# Umbrella curvature from a straight line

Fresh result for planar ammonia with three unequal N–H bonds, a geometry forced flat; the real molecule is a pyramid. I expanded the Hartree–Fock energy (cc-pVDZ basis) to second order about this point and asked for the lowest model energy reachable with a step no longer than $\Delta$. The lower panel has something I want to understand: right of the dotted line, the green curve runs straight.

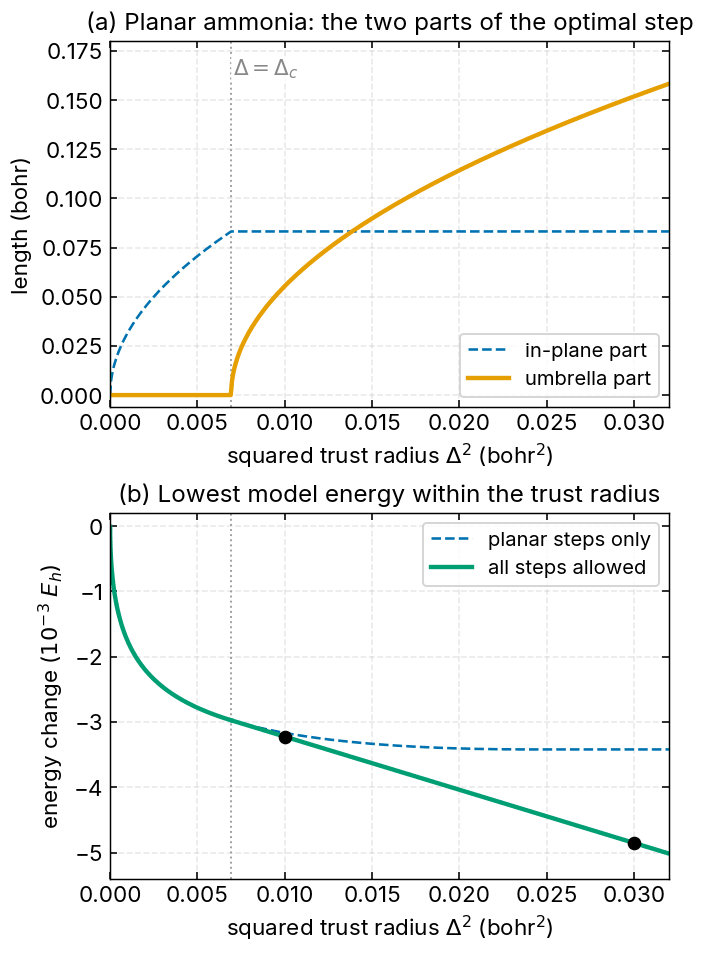

The upper panel suggests why. Where the green line becomes straight, the in-plane part stops growing. Perhaps all further squared length goes into the umbrella motion, nitrogen against the hydrogen plane.

Check at the abscissas of the two black dots. The orange curve reads about 0.055 and 0.152 bohr there:

$$0.152^2-0.055^2\approx0.020\ \text{bohr}^2.$$

That is the full distance between the dots along the axis. Nothing is left over for the plane.

Now the energy. Mirror symmetry removes any umbrella gradient and any quadratic coupling to in-plane motion. An umbrella displacement $u$ therefore contributes only $\tfrac12hu^2$, where $h$ is its curvature. With the in-plane part fixed, energy against $\Delta^2$ must be a line of slope $h/2$. So I read the energy change from the left dot to the right one, double it and divide by 0.020 bohr²:

$$h\approx-0.16\ E_h/\text{bohr}^2.$$

A curvature, from two dots on a plot that shows no curvature. It belongs to the model at this non-stationary point, so I shouldn't turn it into a vibrational frequency.

The slope also explains the freeze. Right of the dotted line, the blue dashed curve in the lower panel still falls for a while, so longer planar steps would still pay. But they pay less per bohr² than $|h|/2$, and the umbrella takes the whole increase.